\section*{Bright spot behind an opaque disc defect}

An opaque disc of radius $a$ lies on an otherwise clear mask, which is illuminated at normal incidence. At a distance $g$ behind the centre of the disc, the intensity relative to the clear field is
\begin{equation}
\frac{I(g)}{I_{\mathrm{clear}}}=\frac{g^{2}}{g^{2}+a^{2}} .
\label{eq:claim}
\end{equation}
The wavelength does not appear in this ratio, and the ratio rises steadily with $g$. The derivation first turns the problem into that of a circular hole by Babinet's principle. It then obtains the first Rayleigh--Sommerfeld integral for the hole and evaluates it on the axis. A further step gives the shape of the spot close to the axis, where the wavelength does enter.

\subsection*{Premises and conventions}

The mask lies in the plane $z=0$, with the disc centred on the $z$ axis, and $\rho$ is the distance from that axis. The following premises are used.
\begin{enumerate}
\item The region $z>0$ is homogeneous and lossless. Reflection at the receiving plane $z=g$ is left out of the model.
\item The light is described by one scalar field with time factor $e^{-i\omega t}$. Its complex amplitude $U$ obeys
\begin{equation}
(\nabla^{2}+k^{2})U=0,\qquad k=\frac{2\pi}{\lambda},
\label{eq:helmholtz}
\end{equation}
where $\lambda$ is the wavelength in the region $z>0$.
\item Without the disc, the field would be the plane wave $e^{ikz}$ of unit amplitude.
\item The disc is opaque and has zero thickness. It sets the field to zero directly behind itself and leaves the incident field unchanged elsewhere in the mask plane:
\begin{equation}
U(\rho,0)=\begin{cases}0, & \rho<a,\\ 1, & \rho>a.\end{cases}
\label{eq:boundary}
\end{equation}
\item The change caused by the disc, $V=e^{ikz}-U$, is an outgoing wave. At a large distance $L$ from the origin, $V=O(1/L)$ and $L(\partial V/\partial L-ikV)\to0$, uniformly in direction. Moreover, $V$ is bounded, and in any bounded part of the half-space $|\nabla V|\le C/d$, where $d$ is the distance to the rim of the disc and $C$ is a constant.
\item Intensity means $|U|^{2}$, so that $I_{\mathrm{clear}}=1$.
\end{enumerate}

\subsection*{Step 1: Babinet's principle}

Both $e^{ikz}$ and $U$ satisfy the linear equation \eqref{eq:helmholtz}, so their difference $V$ satisfies it too. From \eqref{eq:boundary}, the boundary values of $V$ are
\begin{equation}
V(\rho,0)=f(\rho)=\begin{cases}1, & \rho<a,\\ 0, & \rho>a.\end{cases}
\label{eq:hole}
\end{equation}
These are the boundary values for a circular hole of radius $a$ in an opaque mask. Hence
\begin{equation}
U_{\mathrm{disc}}=e^{ikz}-V_{\mathrm{hole}} .
\label{eq:babinet}
\end{equation}
The relation connects complex amplitudes. Intensities have to be formed after the subtraction.

This step also settles a question of convergence. The plane wave does not decay at large distance, whereas $V$ decays and is outgoing by premise 5. Green's theorem can therefore be applied to $V$ with a surface at infinity that contributes nothing.

\subsection*{Step 2: the first Rayleigh--Sommerfeld integral}

Let $P$ be a point at height $z>0$, and let $P'$ be its mirror image at height $-z$. For a point $Q$ at height $\zeta\ge0$, let $s$ and $s'$ be the distances from $Q$ to $P$ and to $P'$. Define
\begin{equation}
G=\frac{e^{iks}}{s}-\frac{e^{iks'}}{s'} .
\label{eq:green}
\end{equation}
As a function of $Q$, $G$ satisfies \eqref{eq:helmholtz} in the half-space except at $P$. It vanishes on the plane $\zeta=0$, because $s=s'$ there.

Take the region bounded by the flat face $\zeta=\delta$ and a large hemisphere of radius $L$, and remove a small sphere of radius $\epsilon$ around $P$. Both $V$ and $G$ satisfy \eqref{eq:helmholtz} in this region, so Green's theorem gives
\begin{equation}
\oint\left(V\frac{\partial G}{\partial n}-G\frac{\partial V}{\partial n}\right)dS=0,
\label{eq:greentheorem}
\end{equation}
with $n$ the normal pointing out of the region. The three parts of the surface are treated in turn.

\textbf{Small sphere.} Here the outward normal points towards $P$, so $\partial/\partial n=-\partial/\partial s$. The singular part of $G$ gives
\begin{equation}
-\frac{\partial}{\partial s}\frac{e^{iks}}{s}=\frac{(1-iks)e^{iks}}{s^{2}} .
\end{equation}
Multiplied by the area $4\pi\epsilon^{2}$ and by $V$, this tends to $4\pi V(P)$ as $\epsilon\to0$. The term $G\,\partial V/\partial n$ is at most of order $1/\epsilon$, so its integral is at most of order $\epsilon$ and vanishes in the limit. The image term of $G$ is regular at $P$ and contributes nothing in the limit.

\textbf{Flat face.} The outward normal points towards negative $\zeta$, so $\partial/\partial n=-\partial/\partial\zeta$. On this face $|G|\le C'\delta$ for fixed $L$, with $C'$ a constant. For $L>a$, the bound on $|\nabla V|$ then gives
\begin{equation}
\left|\int G\frac{\partial V}{\partial n}dS\right|
\le CC'\delta\int_{0}^{L}\frac{2\pi\rho\,d\rho}{\sqrt{(\rho-a)^{2}+\delta^{2}}}
\le 4\pi CC'L\,\delta\,\operatorname{arsinh}\frac{L}{\delta},
\end{equation}
which tends to zero as $\delta\to0$. In the other term, $V$ is bounded and tends to $f$ away from the rim, so the limit may be taken under the integral. The flat face contributes $-\int f\,(\partial G/\partial\zeta)_{\zeta=0}\,dS$.

\textbf{Hemisphere.} Adding and subtracting $ikVG$ gives
\begin{equation}
V\frac{\partial G}{\partial L}-G\frac{\partial V}{\partial L}
=V\left(\frac{\partial G}{\partial L}-ikG\right)-G\left(\frac{\partial V}{\partial L}-ikV\right).
\end{equation}
Both $V$ and $G$ are $O(1/L)$, and both brackets fall faster than $1/L$. The right-hand side therefore falls faster than $1/L^{2}$, while the area grows as $L^{2}$. The contribution vanishes as $L\to\infty$.

Collecting the three parts,
\begin{equation}
4\pi V(P)=\int f\left.\frac{\partial G}{\partial\zeta}\right|_{\zeta=0}dS .
\label{eq:collect}
\end{equation}
On the mask plane $\partial s/\partial\zeta=-z/s$ and $\partial s'/\partial\zeta=+z/s$. The two terms of \eqref{eq:green} therefore contribute equally:
\begin{equation}
\left.\frac{\partial G}{\partial\zeta}\right|_{\zeta=0}=-\frac{2z}{s}\frac{d}{ds}\frac{e^{iks}}{s} .
\end{equation}
Inserting this in \eqref{eq:collect} gives the first Rayleigh--Sommerfeld integral,
\begin{equation}
V(P)=-\frac{1}{2\pi}\int f\,\frac{z}{s}\,\frac{d}{ds}\!\left(\frac{e^{iks}}{s}\right)dS .
\label{eq:rs}
\end{equation}

\subsection*{Step 3: the field on the axis}

Place $P$ on the axis at $z=g$. Every point of a ring of radius $\rho$ in the mask plane then has the same distance $s=\sqrt{g^{2}+\rho^{2}}$ from $P$. The area element of the ring is
\begin{equation}
dS=2\pi\rho\,d\rho=2\pi s\,ds,
\end{equation}
because $s^{2}=g^{2}+\rho^{2}$ implies $s\,ds=\rho\,d\rho$. The distance runs from $g$ at the centre to
\begin{equation}
R=\sqrt{g^{2}+a^{2}}
\end{equation}
at the rim. The factor $s$ from the area element cancels the factor $1/s$ in \eqref{eq:rs}, which leaves a total derivative:
\begin{equation}
V(0,g)=-g\int_{g}^{R}\frac{d}{ds}\!\left(\frac{e^{iks}}{s}\right)ds
=e^{ikg}-\frac{g}{R}e^{ikR}.
\label{eq:holeaxis}
\end{equation}
The first term is the undisturbed plane wave, and the second carries the phase of the path from the rim. Subtracting the hole field according to \eqref{eq:babinet} removes the plane wave:
\begin{equation}
U(0,g)=e^{ikg}-V(0,g)=\frac{g}{R}\,e^{ikR}.
\label{eq:discaxis}
\end{equation}
The squared modulus is
\begin{equation}
I(g)=|U(0,g)|^{2}=\frac{g^{2}}{R^{2}}=\frac{g^{2}}{g^{2}+a^{2}},
\label{eq:result}
\end{equation}
which is \eqref{eq:claim}. No expansion in $a/g$ or in $\lambda/a$ was made.

\subsection*{What the axial result implies}

\textbf{Dependence on the gap.} Differentiation gives
\begin{equation}
\frac{dI}{dg}=\frac{2a^{2}g}{(g^{2}+a^{2})^{2}}>0 .
\end{equation}
The intensity rises from zero at the mask towards the clear-field value at large $g$. It equals one half at $g=a$. A prescribed ratio $\eta$ between 0 and 1 is reached at
\begin{equation}
g=a\sqrt{\frac{\eta}{1-\eta}} .
\end{equation}

\textbf{Dependence on the wavelength.} The wavelength appears in the phase of \eqref{eq:discaxis} and drops out of the modulus. Suppose that the source has a spectrum $S(\lambda)$ and that the time-averaged intensities of its components add. Then
\begin{equation}
\frac{\int S(\lambda)\,I(g)\,d\lambda}{\int S(\lambda)\,d\lambda}=\frac{g^{2}}{g^{2}+a^{2}},
\end{equation}
so the axial ratio is the same for a line source and for a broad spectrum, provided that the premises hold for each component.

\textbf{Comparison with the hole.} The hole field \eqref{eq:holeaxis} has two terms, and these interfere:
\begin{equation}
I_{\mathrm{hole}}(g)=1+\frac{g^{2}}{R^{2}}-\frac{2g}{R}\cos\bigl[k(R-g)\bigr].
\label{eq:holeintensity}
\end{equation}
This intensity oscillates with the phase difference between the rim path and the axial path. The disc field has one term, so it has no partner with which to interfere.

\subsection*{A clear window of finite radius}

Suppose that the clear area ends at a concentric opaque border of radius $b>a$. The boundary values are then those of a hole of radius $b$ minus those of a hole of radius $a$. With $R_b=\sqrt{g^{2}+b^{2}}$, two applications of \eqref{eq:holeaxis} give
\begin{equation}
U_b(0,g)=\frac{g}{R}e^{ikR}-\frac{g}{R_b}e^{ikR_b}.
\label{eq:window}
\end{equation}
Expanding the squared modulus and bounding the interference term yields
\begin{equation}
\left|\,|U_b(0,g)|^{2}-\frac{g^{2}}{R^{2}}\right|\le\frac{2g^{2}}{RR_b}+\frac{g^{2}}{R_b^{2}} .
\end{equation}
The right-hand side tends to zero as $b\to\infty$, which recovers \eqref{eq:result}. For finite $b$, the outer border supplies a second term, and with it an interference that depends on wavelength.

\subsection*{Step 4: the shape of the spot near the axis}

The axial field also fixes the curvature of the intensity across the axis. Solutions of \eqref{eq:helmholtz} are analytic inside the half-space, and the boundary values are symmetric about the axis. The field therefore has the expansion
\begin{equation}
U(\rho,z)=u_0(z)+\rho^{2}u_2(z)+O(\rho^{4}),\qquad
u_0(z)=\frac{z\,e^{ik\sqrt{z^{2}+a^{2}}}}{\sqrt{z^{2}+a^{2}}} .
\end{equation}
The transverse part of the Laplacian acts on $\rho^{2}u_2$ as
\begin{equation}
\frac{1}{\rho}\frac{\partial}{\partial\rho}\left(\rho\frac{\partial}{\partial\rho}\rho^{2}u_2\right)=4u_2 .
\end{equation}
At order $\rho^{0}$, equation \eqref{eq:helmholtz} thus requires
\begin{equation}
u_2=-\frac{1}{4}\left(u_0''+k^{2}u_0\right).
\label{eq:u2}
\end{equation}

To evaluate this, write $u_0=Ae^{ikr}$ with $r=\sqrt{z^{2}+a^{2}}$ and $A=z/r$. Then $r'=A$, and
\begin{equation}
A'=\frac{a^{2}}{r^{3}},\qquad A''=-\frac{3a^{2}z}{r^{5}} .
\end{equation}
Two differentiations of $u_0$ give
\begin{equation}
u_0''=\left(A''+3ikAA'-k^{2}A^{3}\right)e^{ikr}.
\end{equation}
Dividing by $u_0$, using $1-A^{2}=a^{2}/r^{2}$ and setting $z=g$, so that $r=R$, leads to
\begin{equation}
\frac{u_0''+k^{2}u_0}{u_0}=\frac{k^{2}a^{2}}{R^{2}}+\frac{3ika^{2}}{R^{3}}-\frac{3a^{2}}{R^{4}} .
\label{eq:curvature}
\end{equation}
The intensity to second order in $\rho$ is $|u_0|^{2}\left[1+2\rho^{2}\operatorname{Re}(u_2/u_0)\right]$. With \eqref{eq:u2} and \eqref{eq:curvature} this becomes
\begin{equation}
I(\rho,g)=\frac{g^{2}}{R^{2}}\left[1-\frac{\rho^{2}}{w^{2}}+O(\rho^{4})\right],\qquad
\frac{1}{w^{2}}=\frac{k^{2}a^{2}}{2R^{2}}\left(1-\frac{3}{k^{2}R^{2}}\right).
\label{eq:width}
\end{equation}
For $kR>\sqrt3$, the coefficient $1/w^{2}$ is positive and the axis is a local maximum across the receiving plane. This is the bright spot. The length $w$ describes the curvature at the top of the peak and is not a full width at half maximum. Its value depends on $k$, so the wavelength affects the lateral shape while leaving the axial height unchanged.

\subsection*{Numerical illustration}

Consider a chromium spot of radius $a=$ 2 $\mu$m, modelled as the opaque disc of the premises, with a gap $g=$ 10 $\mu$m and a wavelength $\lambda=$ 365 nm in the gap. No material constant of chromium enters the model.

The distance from the rim to the axial point is $R=$ 10.198 $\mu$m. Equation \eqref{eq:result} gives
\begin{equation}
\frac{I(g)}{I_{\mathrm{clear}}}=0.9615 .
\end{equation}
At the centre of the geometrical shadow, the intensity is therefore 3.85 \% below the clear field.

For the complementary hole, the phase difference in \eqref{eq:holeintensity} is 3.409 rad and the axial intensity is 3.853 times the clear field. The two complementary masks thus have different axial intensities, although their complex amplitudes add up to the plane wave.

The wavelength $\lambda$ is varied in the figure at fixed $a=$ 2 $\mu$m and $g=$ 10 $\mu$m, and the axial intensities behind the disc and behind the complementary hole are plotted relative to the clear field. The disc gives a horizontal line just below the clear-field value, whereas the intensity behind the hole rises from nearly zero to a maximum and then falls again.

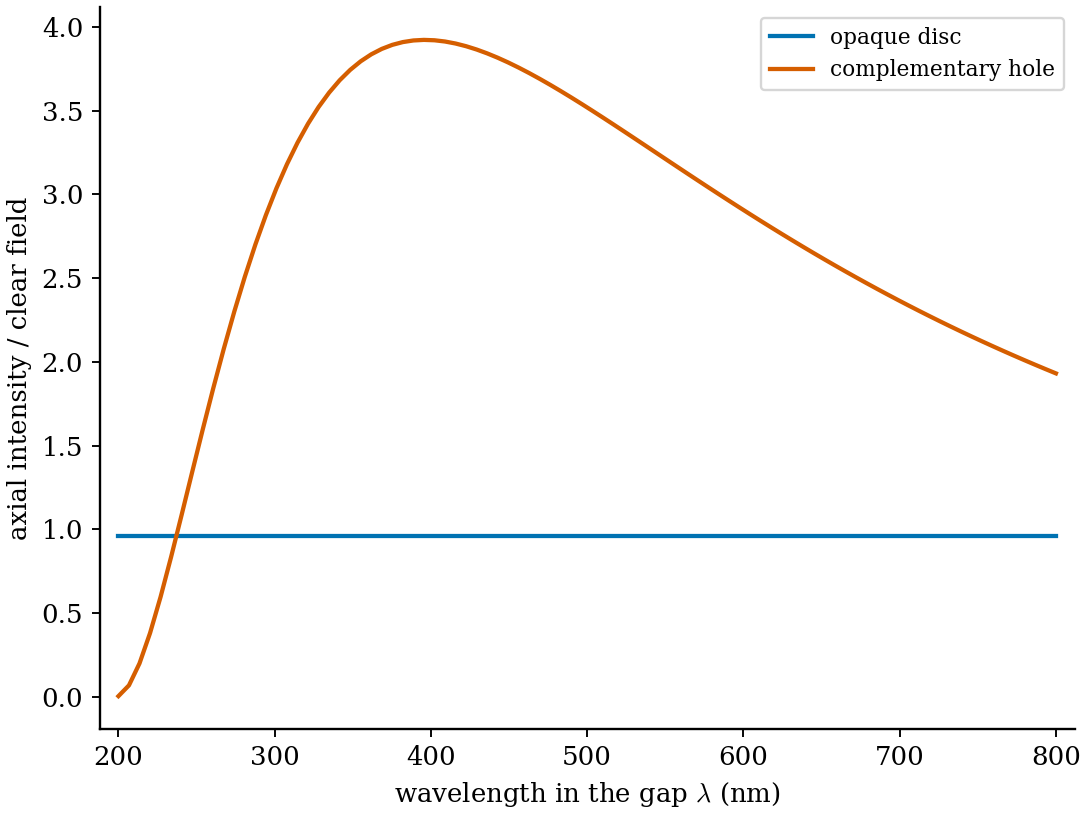

The condition $kR>\sqrt3$ is met, so the axis is a local maximum, and \eqref{eq:width} gives the curvature length $w=$ 0.419 $\mu$m. This length is smaller than the radius of the disc. In this model, the defect's shadow has a bright peak at its centre, with the height set by $a$ and $g$ and the curvature set by $a$, $g$ and $\lambda$.